Composition error bound from the Gibbs energy residual

STATEMENT

A gas with species i and pure solids c is held at temperature T and pressure P. A trial state that satisfies the element balances has gas mole fractions x_i, total gas amount N > 0, solid amounts n_c and Gibbs energy G. The equilibrium state under the same balances has mole fractions x_i* and Gibbs energy G_min. Then

(1) G − G_min = N RT Σ_i x_i ln(x_i/x_i*) + Σ_c n_c r_c, with r_c = g_c − Σ_j a_cj λ_j* ≥ 0,

(2) Σ_i |x_i − x_i*| ≤ √[2(G − G_min)/(N RT)].

Here g_c is the molar Gibbs energy of solid c, a_cj is the number of atoms of element j in its formula, and λ_j* is the equilibrium potential of element j per mole of atoms. N belongs to the trial state.

If G_min is unknown, any element potentials λ_j that meet the two conditions in (3) supply an upper bound for the residual:

(3) If Σ_i y_i ≤ 1, where y_i = exp[(Σ_j a_ij λ_j − g_i)/RT], and g_c ≥ Σ_j a_cj λ_j for every solid, then G − G_min ≤ G − Σ_j b_j λ_j.

Here b_j is the total amount of element j, and g_i is defined below.

PREMISES AND CONVENTIONS

(a) The gas is ideal, so μ_i = g_i + RT ln x_i with g_i = μ_i°(T) + RT ln(P/P°). Each solid is pure and has fixed composition. Surface energies are left out. Thus

G = Σ_i n_i (g_i + RT ln x_i) + Σ_c n_c g_c, x_i = n_i/N, N = Σ_i n_i.

(b) All amounts are non-negative and satisfy Σ_i a_ij n_i + Σ_c a_cj n_c = b_j for each element j.

(c) At least one balanced state contains every listed gas species in a positive amount.

(d) G attains its minimum in a balanced state with gas amount N* > 0.

The convention 0 ln 0 = 0 applies. An asterisk marks the minimising state.

PROOF

Step 1. Every x_i* is positive.
Suppose that some n_k* were zero. Let m be the state of premise (c), and move along (1 − t)n* + t m, which is balanced for 0 ≤ t ≤ 1. Each gas species absent at t = 0 contributes RT t m_k ln(t m_k/N) to G, and the slope of this term tends to −∞ as t → 0. All remaining terms have finite slopes there, because N* > 0. G would therefore fall below its minimum for small t, a contradiction.

Step 2. Equilibrium conditions.
By step 1, G is differentiable at the minimum. Differentiating the mixing term gives

∂/∂n_i Σ_k n_k ln(n_k/N) = ln x_i + 1 − Σ_k n_k/N = ln x_i,

so ∂G/∂n_i = μ_i, while ∂G/∂n_c = g_c. The constraints are linear, so the Karush–Kuhn–Tucker theorem supplies multipliers λ_j* with

g_i + RT ln x_i* = Σ_j a_ij λ_j* for every gas species,
r_c ≥ 0 and n_c* r_c = 0 for every solid.

Multiplying these relations by n_i* and n_c*, adding them and using the balances gives G_min = Σ_j b_j λ_j*.

Step 3. The residual.
The trial state obeys the same balances, so

G_min = Σ_i n_i Σ_j a_ij λ_j* + Σ_c n_c Σ_j a_cj λ_j*.

Subtract this from G. For each gas species the bracket is

g_i + RT ln x_i − Σ_j a_ij λ_j* = RT ln(x_i/x_i*),

and for each solid it is r_c. With n_i = N x_i this is equation (1).

Step 4. Reduction to two groups.
Write D = Σ_i x_i ln(x_i/x_i*). If x = x*, then (2) holds because (1) gives G ≥ G_min. Otherwise let A be the set of species with x_i ≥ x_i*, and let p and q be the sums of x_i and x_i* over A. Both compositions sum to 1, so neither A nor its complement is empty. Hence 0 < q < p ≤ 1. The positive and negative differences have equal total size, which gives

Σ_i |x_i − x_i*| = 2(p − q).

The function φ(t) = t ln t is convex. Jensen's inequality with weights x_i*/q yields

Σ_A x_i ln(x_i/x_i*) = q Σ_A (x_i*/q) φ(x_i/x_i*) ≥ q φ(p/q) = p ln(p/q).

The same argument on the complement gives

D ≥ d(p,q) = p ln(p/q) + (1 − p) ln[(1 − p)/(1 − q)].

Step 5. The quadratic lower bound.
Let F(q) = d(p,q) − 2(p − q)² at fixed p. Then

dF/dq = −p/q + (1 − p)/(1 − q) + 4(p − q) = −(p − q)(1 − 2q)²/[q(1 − q)] ≤ 0 for 0 < q < p.

F tends to 0 as q → p from below, so F(q) ≥ 0 for q < p. Therefore

D ≥ 2(p − q)² = ½(Σ_i |x_i − x_i*|)².

Step 6. Conclusion.
Since n_c r_c ≥ 0, equation (1) gives D ≤ (G − G_min)/(N RT). Combining this with step 5 proves (2).

Step 7. Proof of (3).
Repeat the subtraction of step 3 with the potentials λ_j. For every balanced state with N > 0,

G − Σ_j b_j λ_j = N RT Σ_i x_i ln(x_i/y_i) + Σ_c n_c (g_c − Σ_j a_cj λ_j).

The inequality ln t ≥ 1 − 1/t gives x_i ln(x_i/y_i) ≥ x_i − y_i, so the first sum is at least 1 − Σ_i y_i ≥ 0. The second sum is non-negative by assumption. Applied to the minimising state, this gives G_min ≥ Σ_j b_j λ_j, which proves (3).

CONSEQUENCES

Single species. The differences x_i − x_i* sum to zero, so none exceeds half of Σ_i |x_i − x_i*| in size. Each mole fraction is therefore in error by at most half the right side of (2).

Unstable solids. If r_c > 0, equation (1) gives n_c ≤ (G − G_min)/r_c.

Sharpness. Take two isomeric gases with x* = (½, ½) and a trial composition (½ + z, ½ − z), without solids. Then (Σ_i |x_i − x_i*|)²/D → 2 as z → 0. The factor 2 in (2) cannot be replaced by a smaller constant.

ILLUSTRATION: GaCl–NH₃–H₂ GAS OVER GaN

The model gas contains GaCl, NH₃, HCl and H₂ at T = 1250 K and P = P°. Decomposition of NH₃ to N₂ is excluded, and GaN is the one solid. The reaction is

GaCl + NH₃ → GaN(s) + HCl + H₂,

with an assumed standard Gibbs energy ΔG° = −24 kJ/mol. Hence K = exp(−ΔG°/RT) = 10.1. The results below are those of this model.

One mole of feed contains 0.05 mol GaCl, 0.25 mol NH₃ and 0.70 mol H₂. The reaction conserves the gas amount, so N = 1 mol. At extent ξ mol the mole fractions are

x(GaCl) = 0.05 − ξ, x(NH₃) = 0.25 − ξ, x(HCl) = ξ, x(H₂) = 0.70 + ξ.

The formulas of the four gases are linearly independent in Ga, Cl, N and H. The energy zeros of the elements can therefore be chosen so that g_i = 0 for all four gases, which shifts G of all balanced states by one constant. Then g(GaN) = ΔG° and

G/RT = Σ_i n_i ln x_i − ξ ln K, with ξ in mol.

Equilibrium. Setting dG/dξ = 0 gives x(HCl) x(H₂) = K x(GaCl) x(NH₃). With feed fractions f this reads

(K − 1)ξ² − [K(f_GaCl + f_NH₃) + f_H₂]ξ + K f_GaCl f_NH₃ = 0.

The left side is positive at ξ = 0 and negative at ξ = f_GaCl. Since K > 1, the smaller root is the admissible one: ξ* = 0.0372. GaN is present at equilibrium, so r(GaN) = 0.

Trial state. Take ξ = 0.03. The mole fractions are:

GaCl: trial 0.0200, equilibrium 0.0128
NH₃: trial 0.220, equilibrium 0.213
HCl: trial 0.0300, equilibrium 0.0372
H₂: trial 0.730, equilibrium 0.737

The residual is G − G_min = 27.3 J, or 0.00263 in units of N RT. Bound (2) gives

Σ_i |x_i − x_i*| ≤ 0.0725,

while the actual sum is 0.0288.

Bound without the equilibrium solution. Keep the trial fractions of NH₃, HCl and H₂, but replace that of GaCl by u = x(HCl) x(H₂)/[K x(NH₃)] = 0.00989. Divide all four numbers by their sum s = 0.9899 to obtain y_i. Linear independence of the formulas guarantees potentials λ_j that produce these y_i. They satisfy Σ_i y_i = 1 and y(HCl) y(H₂) = K y(GaCl) y(NH₃), so g(GaN) − λ_Ga − λ_N = ΔG° + RT ln K = 0. Both conditions of (3) are met, and

(G − Σ_j b_j λ_j)/(N RT) = x(GaCl) ln[x(GaCl)/u] + ln s = 0.00392.

Using this value in place of the residual in (2) gives Σ_i |x_i − x_i*| ≤ 0.0886, obtained from the trial state and K alone.

How closely do the two bounds follow the actual composition error when the trial extent ξ is varied? The plot compares them for the same feed at T = 1250 K and K = 10.1. All three curves fall to zero at ξ* = 0.0372 mol; away from it both bounds stay above the actual sum, and the one obtained without the equilibrium solution is the looser.

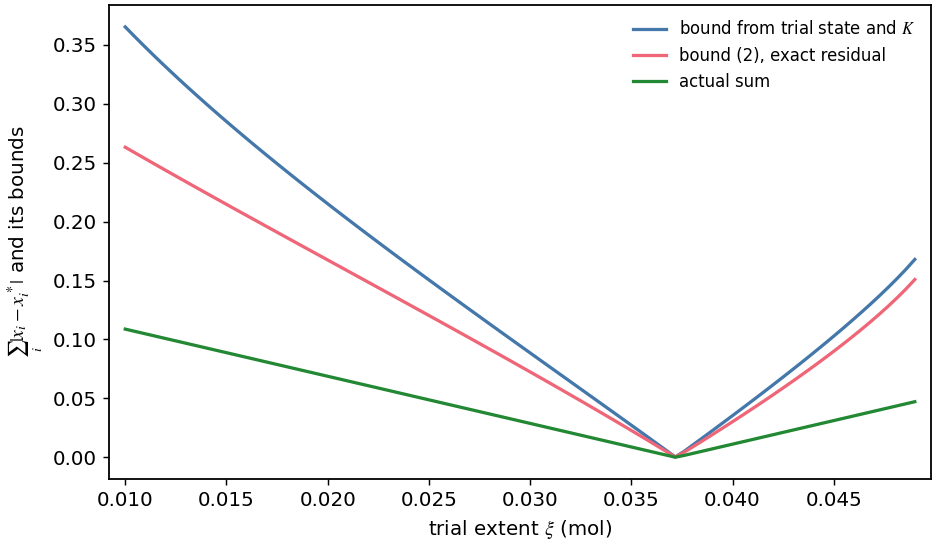

